# Friedel differences and the precision of the Flack parameter: limits and scaling

## 1. Mean-square Friedel difference

Premises: kinematic scattering, space group P1, atoms placed independently and uniformly in the cell. For $\mathbf h\neq0$ the phases $\varphi_j=2\pi\,\mathbf h\cdot\mathbf r_j$ are then independent and uniform. Scattering factors are $a_j=f_j+ig_j$, in electron units, with $f_j$ and $g_j$ real.

$$F(\mathbf h)=\sum_j a_je^{i\varphi_j}=A+iB,\qquad A=\sum_jf_je^{i\varphi_j},\qquad B=\sum_jg_je^{i\varphi_j}.$$

Since $|F(-\mathbf h)|=|A-iB|$, a Friedel pair has mean intensity $M=|A|^2+|B|^2$, with $\langle M\rangle=S=\sum_j|a_j|^2$. Its difference is

$$D=|F(\mathbf h)|^2-|F(-\mathbf h)|^2=4\,\mathrm{Im}(AB^*)=4\sum_{j<l}(f_jg_l-f_lg_j)\sin(\varphi_j-\varphi_l).$$

Each sine has mean 0 and mean square 1/2. A product of two different sines averages to zero, because some phase occurs in just one factor. With Lagrange's identity,

$$\langle D^2\rangle=8\sum_{j<l}(f_jg_l-f_lg_j)^2=8\Big[\sum f^2\sum g^2-\Big(\sum fg\Big)^2\Big].\tag{1}$$

## 2. Dimensionless form

Define $R=\langle D^2\rangle^{1/2}/S$. Write $a_j=|a_j|e^{i\delta_j}$, with weights $w_j=|a_j|^2/S$. Then (1) becomes

$$R^2=8\sum_{j<l}w_jw_l\sin^2(\delta_j-\delta_l)=2\,(1-|m|^2),\qquad m=\sum_jw_je^{2i\delta_j}.\tag{2}$$

- A common complex factor in all $a_j$ cancels: the unit of scattering length, a common displacement factor, a common phase.
- Enlarging the cell at fixed composition leaves $R$ unchanged.
- Equal phases $\delta_j$ give $R=0$, however large the $g_j$.

**Small phase spread.** Let $\mu_2,\mu_4$ be the central moments of $\delta$ with weights $w$. Expanding $\sin^2\Delta=\Delta^2-\Delta^4/3+\dots$ gives

$$R=\sqrt{8\mu_2}\,\Big[1-\frac{\mu_4+3\mu_2^2}{6\mu_2}+\dots\Big].\tag{3}$$

**Large phase spread.** For $|m|\ll1$, $R=\sqrt2\,(1-|m|^2/2+\dots)$, and $\sqrt2$ is the upper bound. The two leading forms cross at $\sqrt{\mu_2}=1/2$ rad.

**Composition.** Take two species with $N_1$ and $N_2$ atoms, phase difference $\Delta$, and $t=N_2|a_2|^2/(N_1|a_1|^2)$:

$$R=\sqrt8\,|\sin\Delta|\,\frac{\sqrt t}{1+t}.$$

The last factor is $\sqrt t\,(1-t+\dots)$ for $t\ll1$ and $t^{-1/2}(1-1/t+\dots)$ for $t\gg1$. The crossover $t=1$ is the maximum, $R=\sqrt2\,|\sin\Delta|$. A fixed number of species-2 atoms in a growing host gives $R\propto N_1^{-1/2}$ once $t\ll1$.

## 3. The Flack parameter

An inversion twin has inverted volume fraction $x$, and its domains add in intensity:

$$I(\pm\mathbf h)=(1-x)|F(\pm\mathbf h)|^2+x|F(\mp\mathbf h)|^2.$$

The pair mean remains $M$; the difference $D_{\rm obs}$ has expectation $(1-2x)D$.

Take structure and scale as known, and the errors of $D_{\rm obs}$ as independent with variances $\sigma_D^2$. Minimise $\sum[D_{\rm obs}-(1-2x)D]^2/\sigma_D^2$, counting each pair once, and propagate the errors through the linear solution:

$$1-2\hat x=\frac{\sum DD_{\rm obs}/\sigma_D^2}{\sum D^2/\sigma_D^2},\qquad u(x)=\frac1{2\sqrt{\sum D^2/\sigma_D^2}}.\tag{4}$$

Here $u(x)$ is the standard uncertainty of $\hat x$.

## 4. Noise regimes

Both $D^2$ and $\sigma_D^2$ depend on the strength of the reflection, so their ratio must be averaged. Further premises:

- Many atoms, none dominant, so that $A$ and $B$ are circular complex Gaussians (central limit theorem).
- Leading order in $R\ll1$, at fixed noise parameters.
- A shell of $P$ pairs with common $R$ and $S$, and $P$ large enough to replace the sum by $P$ times its mean.

Choose the common phase so that $\sum a_j^2$ is real and positive. Then $\sum fg=0$, so $A$ and $B$ are independent. To leading order $\sum g^2=R^2S/8$ and $M=|A|^2$. Hence $z=M/S$ has density $e^{-z}$, and averaging over $B$ gives

$$\langle D^2\rangle_z=8|A|^2\sum g^2=R^2S^2z.$$

Let a reflection yield $KI$ Poisson counts, with mean $n=KS$ over the shell. Add a Poisson background of known mean $b$ and an independent relative error $p$ on each reflection. Summing the variances of both mates,

$$\sigma_D^2=\frac{2n}{K^2}\,(z+\beta+qz^2),\qquad \beta=\frac bn,\qquad q=p^2n.$$

Equation (4) becomes

$$u=\frac{u_0}{\sqrt\eta},\qquad u_0=\frac1{R\sqrt{2Pn}},\qquad \eta=\int_0^\infty\frac{z\,e^{-z}\,dz}{z+\beta+qz^2}.\tag{5}$$

Three dimensionless groups remain: $R^2C$, with $C=2Pn$ the total Bragg count, and $q$ and $\beta$. The twin fraction $x$ drops out. Pure counting noise gives $\eta=1$ and $u=1/(R\sqrt C)$.

For $\beta=0$, $\eta=G(q)$; for $q=0$, $\eta=1-G(1/\beta)$. In terms of the exponential integral $E_1$,

$$G(q)=\int_0^\infty\frac{e^{-z}\,dz}{1+qz}=\frac{e^{1/q}}{q}E_1(1/q).$$

Small $q$: expanding the denominator gives the asymptotic series $G=1-q+2q^2-\dots$

Large $q$: use $E_1(\epsilon)=-\gamma-\ln\epsilon+\epsilon+\dots$, with $\gamma$ Euler's constant. Then $qG=L+(L+1)/q+\dots$, where $L=\ln q-\gamma$.

| Regime | $u$ with leading correction |
|---|---|
| $\beta=0$, $q\ll1$ | $u_0\,(1+q/2)$ |
| $\beta=0$, $q\gg1$ | $\dfrac{p}{R\sqrt{2PL}}\Big(1-\dfrac{L+1}{2qL}\Big)$ |
| $q=0$, $\beta\ll1$ | $u_0\,[1+\tfrac12\beta(\ln(1/\beta)-\gamma)]$ |
| $q=0$, $\beta\gg1$ | $\dfrac{\sqrt b}{Rn\sqrt{2P}}\,(1+1/\beta)$ |

Define the crossovers by $\eta=1/2$: $q_c$ = 1.64 and $\beta_c=1/q_c$ = 0.610.

At fixed $b$ and $p$ with $\beta q=bp^2\ll1$, the three regimes give $u\propto n^{-1}$ (background), $n^{-1/2}$ (counting) and $(\ln q-\gamma)^{-1/2}$ (relative error). The last still falls with $n$, because reflections with $z<1/q$ remain limited by counting.

## 5. Resolution and wavelength

Let $s=\sin\theta/\lambda$, with Bragg angle $\theta$ and wavelength $\lambda$. A cell of volume $V$ has $P=\frac{16\pi}3Vs_{\max}^3$ pairs inside the reciprocal sphere of radius $2s_{\max}$, in the continuum limit.

Model: $f_j=Z_j\,c(s)\,e^{-B_{\rm iso}s^2}$ and $g_j=g_j^0e^{-B_{\rm iso}s^2}$. Here $Z_j$ is the atomic number, $c(s)$ a common shape with $c(0)=1$, and $B_{\rm iso}$ a common displacement parameter. Take $K$ constant and $g_j\ll f_j$. With subscript 0 on $R$ and $n$ for $s=0$, leading order gives

$$R=\frac{R_0}{c},\qquad n=n_0c^2e^{-2B_{\rm iso}s^2},\qquad nR^2=n_0R_0^2e^{-2B_{\rm iso}s^2}.$$

The shape $c$ cancels from $nR^2$. Shells add in $u^{-2}$. With $y=s/s_{\max}$, $v=2B_{\rm iso}s_{\max}^2$ and $\eta$ taken at the local $n$,

$$u^{-2}=2Pn_0R_0^2\,H,\qquad H=3\int_0^1y^2e^{-vy^2}\eta\,dy.\tag{6}$$

For $\eta=1$:

- **Small $v$.** Expanding the exponential gives $H=1-3v/5+\dots$, so $u\propto s_{\max}^{-3/2}(1+3v/10)$.
- **Large $v$.** Integrate to infinity and subtract the tail: $H=\frac{3\sqrt\pi}{4}v^{-3/2}-\frac3{2v}e^{-v}+\dots$ The uncertainty saturates:

$$u=u_\infty\Big(1+\sqrt{v/\pi}\,e^{-v}+\dots\Big),\qquad u_\infty^{-2}=8n_0R_0^2V\Big(\frac{\pi}{2B_{\rm iso}}\Big)^{3/2}.$$

- **Crossover.** The leading forms of $H$ meet at $v_c=(3\sqrt\pi/4)^{2/3}$ = 1.21.
- **Wavelength.** Suppose all $g_j^0\propto\lambda^\nu$, at fixed $n_0$ and $\theta_{\max}$. Then $u\propto\lambda^{3/2-\nu}$ for small $v$ and $u\propto\lambda^{-\nu}$ for large $v$.

## 6. Numbers: a model with the formula of tartaric acid

Given: composition $\mathrm{C_4H_6O_6}$, Cu Kα radiation with $\lambda$ = 1.54 Å, and $\sin\theta_{\max}$ = 0.95.

Assumed parameters:

- 2 formula units, placed at random in a P1 cell with $V$ = 300 Å³.
- $g^0$ = 0.01 for C, 0.03 for O and 0 for H.
- $B_{\rm iso}$ = 3 Å², and $c=1/(1+s^2/s_0^2)$ with $s_0$ = 0.3 Å⁻¹.
- $b=0$, and $p$ = 0 or 0.02.

The premises of sections 4 and 5 are adopted. All results belong to this model.

**Signal.** At $s=0$: $\sum f^2$ = 1068, $\sum g^2$ = 0.0116, $\sum fg$ = 3.36. Equation (1) gives $\langle D^2\rangle^{1/2}$ = 2.97 and $R_0$ = 0.00278. At $s_{\max}$, $R$ has risen to 0.0145.

The phase spread is $\sqrt{\mu_2}$ = 9.82 × 10⁻⁴ rad, and the relative correction in (3) is 9.1 × 10⁻⁷. Oxygen against carbon has $t$ = 2.67, on the oxygen-rich side of the maximum. Adding one atom per cell with assumed $f$ = 17 and $g$ = 0.7 raises $R_0$ by a factor 15.9.

**Counts.** A shell with $R=R_0$ and pure counting noise needs $C$ = 1.30 × 10⁷ to reach $u$ = 0.1. With $p$ = 0.02, the crossover $q_c$ lies at $n$ = 4100 counts per reflection.

**Resolution.** Here $s_{\max}$ = 0.617 Å⁻¹, $P$ = 1180 and $v$ = 2.28. This is beyond the crossover, which lies at $s$ = 0.449 Å⁻¹. For $\eta=1$ the data hold a fraction 0.79 of the limiting value $u_\infty^{-2}$.

Equation (6) for three exposures:

| $n_0$ | $u$ for $p=0$ | $u$ for $p$ = 0.02 | $q$ at $s=0$ | $q$ at $s_{\max}$ |
|---|---|---|---|---|
| 10⁴ | 0.134 | 0.151 | 4 | 0.0149 |
| 10⁵ | 0.0424 | 0.0622 | 40 | 0.149 |
| 10⁶ | 0.0134 | 0.0327 | 400 | 1.49 |

In each row with nonzero $p$, $q$ passes through $q_c$ inside the measured sphere: the inner shells are limited by relative error, the outer ones by counting. From the first row to the last, $u$ falls by a factor 10 for $p=0$ and by the smaller factor 4.6 for $p$ = 0.02.

The uncertainty $u$ from (6) is plotted against the exposure $n_0$, at fixed $s_{\max}$ = 0.617 Å⁻¹ and $b=0$. For $p=0$ it falls as $n_0^{-1/2}$ throughout; for $p$ = 0.02 it bends away from that line as the crossover $q=q_c$ moves from $s=0$, at $n_0$ = 4100, out to $s_{\max}$, at $n_0$ = 1.1 × 10⁶. Beyond the second mark every shell is limited by relative error, and $u$ approaches a merely logarithmic decline.

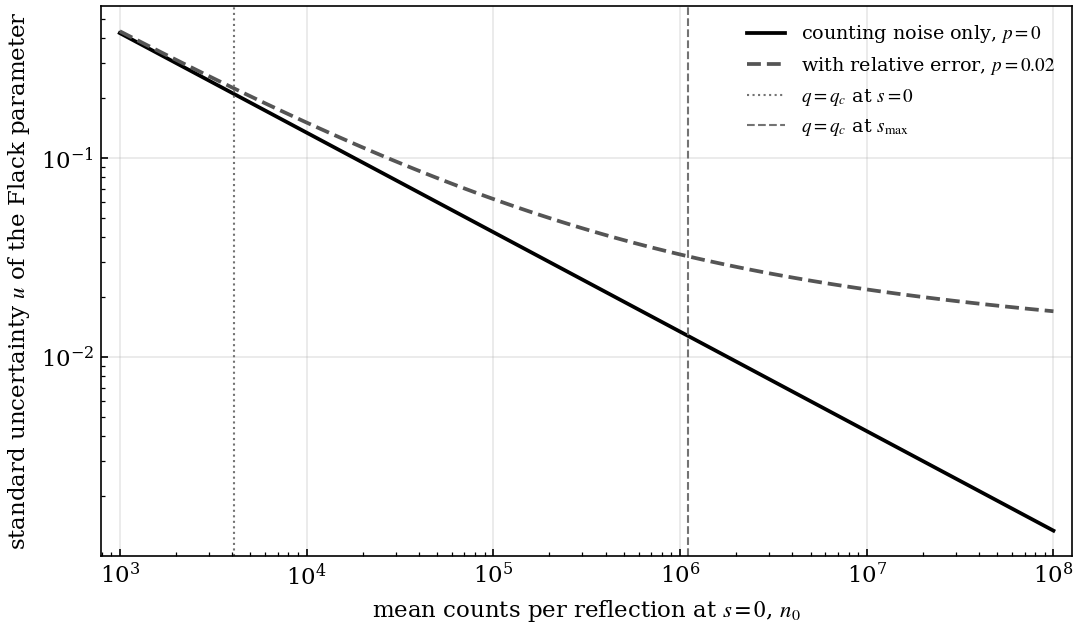

